## Involute scallops under an ideal polymer skin

### Geometry and conventions

A time-multiplexed etch repeats three actions: a polymer skin is deposited on every exposed surface, the skin is opened on part of the floor, and silicon is etched from the opening. Consider a long trench in cross-section, under a mask opening of width $w$, with the following premises.

1. The opening step clears the flat floor directly below the mask opening, and no other surface.
2. The etch step is isotropic. Exposed silicon recedes along its normal at a constant speed $v$ for a time $r/v$, so a flat surface recedes by $r$.
3. The skin is infinitely thin and stops all attack from the trench side. It does not protect silicon that is reached from beneath it.
4. The mask does not etch, and silicon touching the mask is not attacked through it.
5. Skin that has lost its silicon backing is cleared before the next deposition, which then coats the whole new wall.

It suffices to treat the right-hand wall; the left-hand wall is its mirror image. Lateral positions $x$ are measured from the mask edge into the silicon, and depth $z$ is positive downward.

In the first step the opened floor lies in the plane of the mask. For a silicon point with $x>0$ the nearest point of the opening is its edge. The step therefore removes a quarter disc of radius $r$ centred on that edge, together with a flat layer of thickness $r$ below the opening. The wall it leaves is a quarter circle that runs into the new flat floor with a horizontal tangent.

Now look at the next step. Put the origin $O$ at the centre of the quarter circle just formed. The old arc is then

$$
(x,z)=r(\sin\theta,\cos\theta),\qquad 0\le\theta\le \pi/2 ,
$$

with $\theta$ in radians, measured from the downward direction. The opened floor is $z=r$, $-w\le x\le 0$, and its edge is $E=(0,r)$, the lower end of the arc. Any point can also be written in polar form, $x=\rho\sin\varphi$, $z=\rho\cos\varphi$.

The silicon with $x>0$ that matters in this step falls into two zones.

- **Direct zone**, $z\ge r$. The straight segment from $E$ to the point runs through silicon. The step removes a quarter disc of radius $r$ centred on $E$.
- **Shadow zone**, $0\le z<r$ outside the old arc. A straight segment from the opened floor to such a point starts upward, into the trench. Attack has to come round the old arc from below.

The scallop depth $d$ is the lateral distance between the crest, where silicon protrudes furthest into the trench, and the deepest part of the adjacent hollow. The result to be derived is

$$
\boxed{d=r(1-\sin 1)}
$$

where $d/r=$ 0.159.

### First derivation: shortest paths in silicon

By Huygens' construction, a silicon point is removed during the step if a path of length at most $r$ joins it to the opened floor without leaving the silicon that was present at the start of the step. The task is to find the shortest such path to a point $P$ in the shadow zone.

**A candidate path.** Draw from $P$ the tangent to the old arc that touches it on the floor side, at the point $Q$ with angle $\theta$. Let $s$ be the length of $QP$. Then

$$
P=r(\sin\theta,\cos\theta)+s(\cos\theta,-\sin\theta).
$$

A path that follows the arc from $E$ to $Q$ and then the tangent from $Q$ to $P$ has length

$$
L=r\theta+s .
$$

**No path is shorter.** Extend the radius $OQ$ outward beyond $Q$. Any path through silicon from the floor, where $\varphi\le 0$, to $P$, where $\varphi>\theta$ if $s>0$, must cross this extended radius. Let $C$ be the first crossing. Before $C$ the path has a last point with $\varphi=0$. Between that point and $C$ it lies in the sector $0\le\varphi\le\theta$, where silicon has $\rho\ge r$. An element of path has length

$$
\sqrt{d\rho^2+\rho^2d\varphi^2}\ \ge\ r\,|d\varphi| ,
$$

so this piece is at least $r\theta$ long. The remaining piece, from $C$ to $P$, is at least as long as the straight distance $CP$. Since $QP$ is perpendicular to the line $OQ$ on which $C$ lies, $CP\ge QP=s$. The total is at least $r\theta+s$, which the candidate attains. For $s=0$ the first part of the argument suffices.

**The new front.** At the end of the step $L=r$, so $s=r(1-\theta)$. The front in the shadow zone is

$$
\frac{x}{r}=\sin\theta+(1-\theta)\cos\theta,\qquad
\frac{z}{r}=\cos\theta-(1-\theta)\sin\theta,\qquad 0\le\theta\le1 .
$$

This is the curve traced by the end of a taut string of length $r$ as it wraps onto a circle of radius $r$: an involute of the old arc. At $\theta=0$ it starts at $(r,r)$, where it joins the quarter circle of the direct zone. At $\theta=1$ the free length is zero, and the front meets the old arc at

$$
(x,z)=r(\sin 1,\cos 1).
$$

Differentiation gives

$$
\frac{1}{r}\frac{dx}{d\theta}=-(1-\theta)\sin\theta,\qquad
\frac{1}{r}\frac{dz}{d\theta}=-(1-\theta)\cos\theta .
$$

Both derivatives are negative for $0<\theta<1$. Going up the involute from the joint, the wall therefore moves steadily towards the trench, from $x=r$ to $x=r\sin1$. Above the meeting point the surviving old arc, $1\le\theta\le\pi/2$, has $x=r\sin\theta$ and returns to $x=r$ at $z=0$. The meeting point is thus the crest, and

$$
d=r\int_0^1(1-\theta)\sin\theta\,d\theta=r(1-\sin1).
$$

**Repetition.** The involute ends at $z=r\cos1>0$, so the step leaves everything above the centre height of the old arc unchanged. Below the old floor level it leaves a new quarter circle, centred on $E$, and a flat floor at $z=2r$ below the mask opening. The next step therefore starts from the same local geometry, shifted down by $r$. Later steps do not reach the crest just formed, because their own involutes end lower. By induction every crest has the same lateral position, every completed hollow reaches $x=r$, and the vertical pitch is $r$. The steady form is established with the first crest.

### Second derivation: the front equation in polar coordinates

The second route uses no comparison of paths. It follows the local motion of the front. Let $S(x,z)$ be $v$ times the moment at which the front arrives at a point, so that $S=0$ on the opened floor and the final front is $S=r$. Motion along the normal at speed $v$ means $|\nabla S|=1$. In polar coordinates about $O$,

$$
\left(\frac{\partial S}{\partial\rho}\right)^2+\frac{1}{\rho^2}\left(\frac{\partial S}{\partial\varphi}\right)^2=1 .
$$

The rays of this equation, its characteristics, are straight lines along $\nabla S$. A ray can start on the opened floor or leave a skin tangentially. It cannot start by crossing a skin or at the mask, since neither supplies etchant.

**Condition on the old arc.** Take a wall point $W$ on the arc at angle $\varphi$, with $0<\varphi<\pi/2$.

- If $\partial S/\partial\rho>0$ at $W$, the front would be fed through the skin. Premise 3 excludes this.
- If $\partial S/\partial\rho<0$ at $W$, a ray would arrive there from deeper silicon. Traced backward, it would stay in the half-plane $x\sin\varphi+z\cos\varphi>r$. The opened floor has $x\le0$ and $z=r$, so the left side is at most $r\cos\varphi<r$. Other points of the arc also give less than $r$. Older walls on this side of the trench have $x\le r$ and $z\le0$, which makes it at most $r\sin\varphi<r$. The left-hand walls have $x<0$ and $z\le r$, and give less than $r$ as well. The ray would have no permitted starting point.

Hence $\partial S/\partial\rho=0$ on the arc. The front equation then gives $|\partial S/\partial\varphi|=r$ there. Since $S$ grows away from the floor, the sign is positive, and $S=0$ at $E$ yields

$$
S(r,\varphi)=r\varphi .
$$

The contact line between front and skin moves along the arc at speed $v$ and reaches $\varphi=1$ at the end of the step.

**Solution behind the arc.** Differentiate the front equation with respect to $\varphi$ and divide by 2:

$$
\frac{\partial S}{\partial\rho}\frac{\partial}{\partial\rho}\!\left(\frac{\partial S}{\partial\varphi}\right)
+\frac{1}{\rho^2}\frac{\partial S}{\partial\varphi}\frac{\partial}{\partial\varphi}\!\left(\frac{\partial S}{\partial\varphi}\right)=0 .
$$

The left side is $\nabla S\cdot\nabla(\partial S/\partial\varphi)$. The quantity $\partial S/\partial\varphi$ is therefore constant along each ray. Rays in the shadow zone cannot come straight from the floor, so they leave the arc tangentially, where $\partial S/\partial\varphi=r$. This value holds throughout the part of the shadow zone reached in the step. The front equation reduces to

$$
\frac{\partial S}{\partial\rho}=+\sqrt{1-\frac{r^2}{\rho^2}} ,
$$

with the positive root because a ray that leaves the arc moves to larger $\rho$ while $S$ increases. Integration from the wall gives

$$
S=r\varphi+\sqrt{\rho^2-r^2}-r\arccos\frac{r}{\rho} .
$$

On the boundary with the direct zone, $z=r$, one has $\varphi=\arccos(r/\rho)$. There $S=\sqrt{\rho^2-r^2}=x$, the straight distance from $E$. The two zones join continuously.

**Depth of the scallop.** Introduce $u=\sqrt{\rho^2/r^2-1}$, so that $\rho=r\sqrt{1+u^2}$ and $\arccos(r/\rho)=\arctan u$. The final front $S=r$ is

$$
\varphi=1-u+\arctan u .
$$

Its lateral position follows from the addition theorem for the sine:

$$
\frac{x}{r}=\sqrt{1+u^2}\,\sin(1-u+\arctan u)=\sin(1-u)+u\cos(1-u).
$$

The value $u=0$ is the contact with the skin, and $u=1$ is the joint at $(r,r)$. Along the front

$$
\frac{1}{r}\frac{dx}{du}=u\sin(1-u),
$$

which is positive for $0<u<1$. The wall recedes steadily from the contact to the joint, by

$$
d=r\int_0^1u\sin(1-u)\,du
=r\Big[u\cos(1-u)\Big]_0^1-r\int_0^1\cos(1-u)\,du
=r(1-\sin1).
$$

Above the contact, the old arc recedes from $x=r\sin1$ to $x=r$, so the contact is a crest with hollows of equal depth on both sides. Below the joint, the new quarter circle curves back towards the trench, and the following step cuts it at its own contact point, again at $x=r\sin1$. Since the contact angle is 1 and the available arc spans $\pi/2$, the same calculation applies in every later step.

### What each route assumes

Both routes use premises 1 to 5: a floor opened exactly to the mask edge, one constant normal speed at every exposed silicon surface, a skin without thickness or leakage, an inert mask, and a fresh complete skin in each cycle. The speed is taken to be the same at every depth and beneath undermined skin. Both routes also take the etched distance $r$ as equal in all cycles.

**The first route** assumes Huygens' construction in global form: arrival is governed by the shortest path within silicon. Its bound on path length uses the circular shape of the old arc and Euclidean geometry. It needs no differentiable arrival function and no boundary condition at the skin.

**The second route** assumes the local law $|\nabla S|=1$ and an arrival function smooth enough in the shadow zone for the derivatives taken. It needs the stated rule for where rays may start, from which the condition at the skin follows. The circular shape of the old arc enters through the condition at constant $\rho=r$. No minimum over paths is taken.

### Comparison with overlapping circles

A different construction draws full circles of radius $r$ about successive floor edges. It measures straight distance from $E$, even where the segment crosses the trench and the skin. The circles about $O$ and $E$ meet at equal distance from both centres, hence at $z=r/2$ and

$$
x=\sqrt{r^2-\frac{r^2}{4}}=\frac{\sqrt3}{2}\,r .
$$

The corresponding depth is

$$
d_{\rm c}=r\left(1-\frac{\sqrt3}{2}\right),
$$

or 0.134 in units of $r$. The segment from $E$ to this intersection is a chord of the old disc and lies inside the trench. Under premise 3 it is not an available path. The detour round the arc leaves more silicon at the crest, and the ratio of the two depths is $d/d_{\rm c}=$ 1.18.

The involute meets the old arc closer to the trench than the circle about $E$ does, at $x/r=$ 0.841 instead of 0.866. The plot shows the three curves in units of $r$, with the trench to the left and the involute crest at the left edge. Both new fronts reach the same hollow depth at $x=r$, and the part of the circle to the left of its crossing with the old arc lies inside the trench.

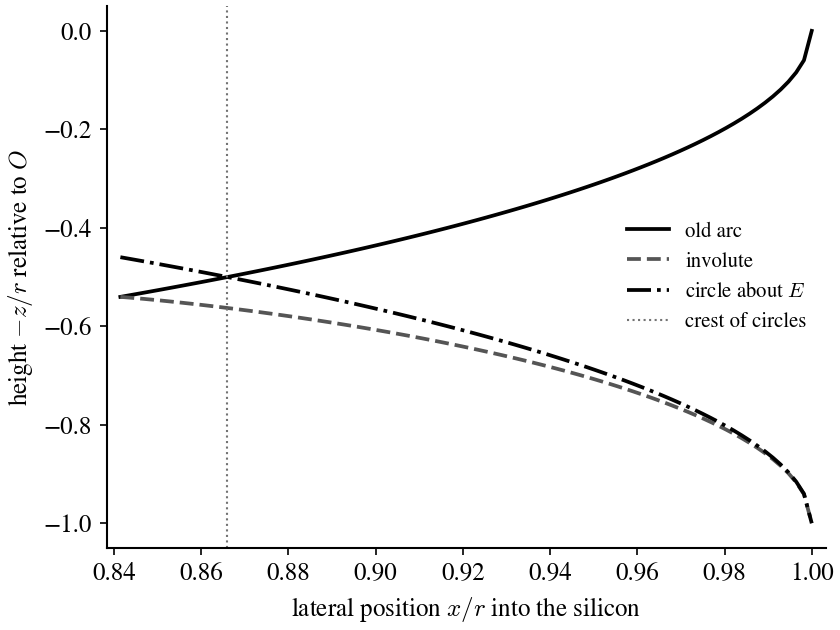

### Dimensions of a model trench

For a mask opening of 5 µm and an etched distance of 300 nm per cycle, the model gives the following dimensions.

- The scallop depth $r(1-\sin1)$ is 47.6 nm.
- Overlapping circles would give $r(1-\sqrt3/2)$, or 40.2 nm.
- The trench width at the hollows, $w+2r$, is 5.600 µm.
- The trench width at the crests, $w+2r\sin1$, is 5.505 µm.

The mask width shifts both trench widths equally and cancels from the scallop depth.

The mean wall position follows from the area removed. In the coordinates $(\theta,s)$ of the first derivation,

$$
\frac{\partial P}{\partial s}=(\cos\theta,-\sin\theta),\qquad
\frac{\partial P}{\partial\theta}=r(\cos\theta,-\sin\theta)-s(\sin\theta,\cos\theta),
$$

so the area element is $s\,ds\,d\theta$. The shadow zone loses

$$
\int_0^1d\theta\int_0^{r(1-\theta)}s\,ds=\frac{r^2}{6}
$$

per step, and the direct zone loses $\pi r^2/4$. In the steady state this sum is the area beyond the mask edge in one pitch $r$. The mean undercut on each side is therefore

$$
\bar x=r\left(\frac{\pi}{4}+\frac16\right),
$$

which is 286 nm here.